Dear colleague,

A metal getter removes an SiO₂ interlayer completely when it can hold all the oxygen of that layer at an oxygen chemical potential no higher than that of SiO₂ in contact with silicon. For an interlayer of thickness $s$ this requires an as-deposited getter thickness

$$
t_M \ \ge\ t_{\min}=\frac{2\,s\,n_S}{y\,n_M},\qquad y=x_m-x_0 .
$$

Here $n_S$ is the number of SiO₂ formula units per volume of interlayer, and $n_M$ is the number of metal atoms per volume of as-deposited getter. The ratio $x$ counts oxygen atoms per metal atom in the getter. Its initial value is $x_0$, and $x_m$ is the largest value at which the getter can still coexist with SiO₂ and silicon. I derive the condition from an oxygen count and a minimum of the Gibbs energy, and then apply it to your titanium film that already contains oxygen.

## Premises

The stack is silicon, SiO₂, a high-permittivity oxide and the getter, in that order. All layers are laterally uniform, and all amounts are taken per unit area of the stack.

1. The stack exchanges no oxygen with its surroundings. The high-permittivity oxide transmits oxygen, but its amount and composition are the same at the end as at the start.
2. The interlayer is stoichiometric SiO₂ of constant density. Each silicon atom that it releases joins the silicon crystal, so silicon binds no getter metal.
3. The getter keeps all its metal atoms. Its Gibbs energy per metal atom is a smooth function $g(x)$, and the oxygen chemical potential $\mu(x)=g'(x)$ increases strictly with $x$.
4. Temperature and pressure are constant, and the anneal lasts until the Gibbs energy of the stack reaches its minimum. Interface and strain energies are left out of this Gibbs energy.
5. At the start the getter attracts oxygen from the interlayer, which means $x_0<x_m$. The defining equation of $x_m$ follows in the third step.

## Step 1: counting oxygen

Let $\xi$ be the number of oxygen atoms per area that have moved from the interlayer into the getter. One SiO₂ unit releases two oxygen atoms, so $\xi/2$ units have disappeared and the same number of silicon atoms has joined the crystal. The interlayer still holds

$$
N_S(\xi)=n_S s-\frac{\xi}{2}
$$

formula units per area. This number cannot be negative, so $\xi$ lies between $0$ and

$$
\xi_{\rm full}=2n_S s ,
$$

and complete removal means $\xi=\xi_{\rm full}$.

The getter holds $N_M=n_M t_M$ metal atoms per area. Its mean oxygen ratio after the transfer is

$$
x(\xi)=x_0+\frac{\xi}{n_M t_M}.
$$

The product $n_M t_M$ refers to the film as deposited. If the film swells as it takes up oxygen, its thickness grows and its metal density falls, while the product stays the same by premise 3. The thickness in the final formula is therefore the one you deposit.

## Step 2: the getter ends up uniform

Suppose that the oxygen ratio varied through the getter, with mean value $\bar x$ over its metal atoms. Because $g'$ increases strictly, $g$ is strictly convex, and Jensen's inequality gives

$$
\langle g(x)\rangle\ \ge\ g(\bar x),
$$

with equality for a uniform ratio. For any fixed amount of oxygen in the getter, the uniform film thus has the lowest Gibbs energy. The search for the minimum can be restricted to uniform films, and one variable, $\xi$, describes the whole stack.

## Step 3: the Gibbs energy of the transfer

Let $g_{\rm SiO_2}$ be the Gibbs energy per formula unit of SiO₂ and $g_{\rm Si}$ that per atom of crystalline silicon. Up to a constant, the Gibbs energy per area is

$$
G(\xi)=\left(n_S s-\frac{\xi}{2}\right)g_{\rm SiO_2}+\frac{\xi}{2}\,g_{\rm Si}+n_M t_M\,g\big(x(\xi)\big).
$$

The constant contains the silicon already present and the high-permittivity oxide, which is unchanged by premise 1. To differentiate the last term, note that $dx/d\xi=1/(n_M t_M)$. This factor cancels the prefactor and leaves $g'(x)=\mu(x)$. Hence

$$
\frac{dG}{d\xi}=\mu\big(x(\xi)\big)-\mu^{*},\qquad
\mu^{*}=\frac{g_{\rm SiO_2}-g_{\rm Si}}{2}.
$$

The quantity $\mu^*$ is the oxygen chemical potential at which SiO₂ and silicon coexist. It does not depend on $\xi$, because both are phases of fixed composition. The capacity limit of the getter is now defined by

$$
\mu(x_m)=\mu^{*}.
$$

Since $\mu$ increases strictly, this equation has at most one solution. I take a getter for which the solution exists, as premise 5 presupposes.

A second differentiation gives

$$
\frac{d^2G}{d\xi^2}=\frac{\mu'(x)}{n_M t_M}\ \ge\ 0 .
$$

The first derivative itself increases strictly with $\xi$, because $\mu$ increases strictly with $x$ and $x$ increases with $\xi$. The Gibbs energy therefore has a single minimum on the permitted interval.

## Step 4: where the minimum lies

The first derivative vanishes when $x(\xi)=x_m$, which is at

$$
\xi^{*}=(x_m-x_0)\,n_M t_M=y\,n_M t_M .
$$

There are two cases.

**The getter is thick enough: $\xi^*\ge\xi_{\rm full}$.** For every $\xi<\xi_{\rm full}$ the ratio $x(\xi)$ is below $x_m$, so $dG/d\xi<0$. The Gibbs energy falls until the last SiO₂ unit has gone, and its minimum is at $\xi=\xi_{\rm full}$. The interlayer is removed completely.

**The getter is too thin: $\xi^*<\xi_{\rm full}$.** The derivative changes from negative to positive at $\xi^*$, inside the interval. The minimum lies there, and SiO₂ remains. Dividing the remaining formula units by $n_S$ gives the residual thickness

$$
s_r=\frac{N_S(\xi^*)}{n_S}=s-\frac{y\,n_M t_M}{2n_S}=s\left(1-\frac{t_M}{t_{\min}}\right).
$$

Complete removal thus occurs if and only if $\xi^*\ge\xi_{\rm full}$, that is,

$$
y\,n_M t_M\ \ge\ 2n_S s .
$$

Division by the positive quantity $y\,n_M$ gives the stated minimum thickness. At equality the getter reaches $x_m$ just as the last SiO₂ disappears.

## Step 5: oxygen that is already in the film

Your composition is quoted as an atomic percentage, whereas the count needs oxygen per metal atom. Let $c_0$ be the initial atomic fraction of oxygen, counted over oxygen and metal atoms together. Then

$$
c_0=\frac{x_0}{1+x_0}\quad\Longrightarrow\quad x_0=\frac{c_0}{1-c_0}.
$$

If you know the total atom density $n_{\rm tot}$ of the film instead of its metal density, the same definition gives $n_M=(1-c_0)\,n_{\rm tot}$.

At equal metal density, the oxygen-bearing film and an oxygen-free film need thicknesses in the ratio

$$
\frac{t_{\min}(x_0)}{t_{\min}(0)}=\frac{x_m}{x_m-x_0}.
$$

This ratio exceeds 1 for $x_0>0$ and grows without bound as $x_0$ approaches $x_m$.

Inserting $c_0$ where $x_0$ belongs makes the film too thin. The difference of the two measures is

$$
x_0-c_0=\frac{c_0^2}{1-c_0}>0 ,
$$

so the mistaken capacity $x_m-c_0$ is larger than the true $y$. A film designed with it has the thickness $t'=2sn_S/[(x_m-c_0)n_M]$. By the residual formula it leaves

$$
s_r'=s\left(1-\frac{y}{x_m-c_0}\right)=s\,\frac{x_0-c_0}{x_m-c_0}.
$$

## Step 6: a model for the capacity

To obtain $x_m$ I use a lattice gas. Each metal atom contributes $\theta$ equivalent interstitial sites, and each site holds at most one oxygen atom. An occupied site contributes the Gibbs energy $\varepsilon$, which does not depend on the occupation of the other sites. This $\varepsilon$ excludes the entropy of arrangement.

With $N$ metal atoms, $xN$ oxygen atoms can be arranged on $\theta N$ sites in

$$
W=\frac{(\theta N)!}{(xN)!\,[(\theta-x)N]!}
$$

ways. Stirling's formula for large $N$ gives the entropy of arrangement per metal atom,

$$
\frac{k_B\ln W}{N}=-k_B\left[x\ln\frac{x}{\theta}+(\theta-x)\ln\left(1-\frac{x}{\theta}\right)\right].
$$

With $g_M$ the Gibbs energy of the oxygen-free metal per atom, subtracting $T$ times this entropy yields

$$
g(x)=g_M+\varepsilon x+k_BT\left[x\ln\frac{x}{\theta}+(\theta-x)\ln\left(1-\frac{x}{\theta}\right)\right].
$$

In the derivative, the two constants that come from differentiating the logarithms cancel, and

$$
\mu(x)=\varepsilon+k_BT\ln\frac{x}{\theta-x},\qquad
\mu'(x)=\frac{k_BT\,\theta}{x(\theta-x)}>0 .
$$

The model therefore satisfies premise 3 for $0<x<\theta$. Define the driving energy $D=\mu^*-\varepsilon$. A change of the reference energy of oxygen shifts $\mu^*$ and $\varepsilon$ equally and leaves $D$ unchanged. Setting $\mu(x_m)=\mu^*$ gives $x_m/(\theta-x_m)=e^{D/k_BT}$, and so

$$
x_m=\frac{\theta}{1+e^{-D/k_BT}} .
$$

The capacity is smaller than the number of sites at any finite $D$ and temperature. For a fixed $D>0$, raising the temperature increases $e^{-D/k_BT}$ and lowers $x_m$, so the required thickness rises.

## Your titanium film

Take an interlayer of 0.8 nm, an anneal at 700 K and a titanium getter with 10 atomic percent oxygen. The material parameters below are assumed, so the resulting thicknesses belong to this model getter.

| Assumed parameter | Value |
|---|---|
| SiO₂ formula units per volume, $n_S$ | 2.2 × 10²² cm⁻³ |
| Metal atoms per volume of the film, $n_M$ | 5.5 × 10²² cm⁻³ |
| Oxygen sites per metal atom, $\theta$ | 0.5 |
| Driving energy, $D$ | 0.15 eV |

The initial ratio is $x_0=c_0/(1-c_0)=$ 0.1111. The lattice gas gives $x_m=$ 0.4616, which leaves an additional capacity $y=$ 0.3505. The interlayer contains $2n_Ss=$ 3.52 × 10¹⁵ oxygen atoms per cm². Dividing by $y$ shows that 1.00 × 10¹⁶ metal atoms per cm² are needed, and dividing by $n_M$ gives

$t_{\min}=$ **1.83 nm**.

An oxygen-free film of the same metal density would need 1.39 nm. The initial oxygen thus raises the required thickness by a factor of 1.32.

If you deposited 1.2 nm of the oxygen-bearing film instead, it would stop at $x_m$ and leave 0.274 nm of SiO₂. If you used the atomic fraction in place of $x_0$, you would choose 1.77 nm, and an average SiO₂ thickness of 0.0246 nm would remain.

How does the required getter thickness depend on the oxygen already in the film, and how much does confusing the two oxygen measures matter? The plot shows $t_{\min}$ and the mistaken design thickness $t'$ against $c_0$, for an interlayer of 0.8 nm at 700 K, with the material parameters of the table held fixed. The required thickness rises ever more steeply with $c_0$, and the mistaken design, which is only slightly too thin for your film, falls increasingly short at higher oxygen contents.

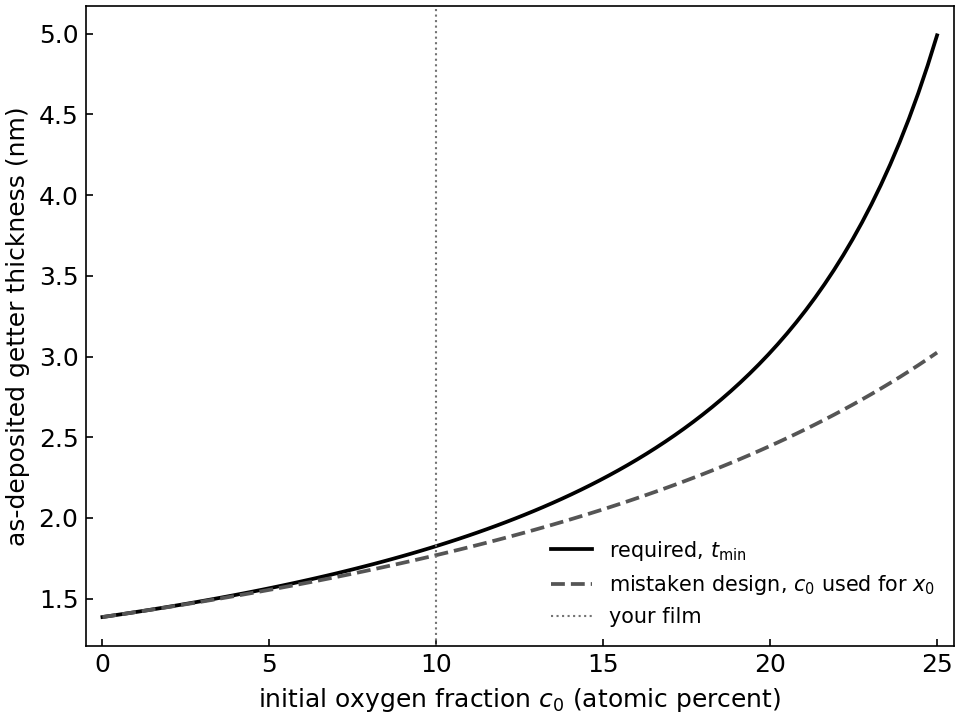

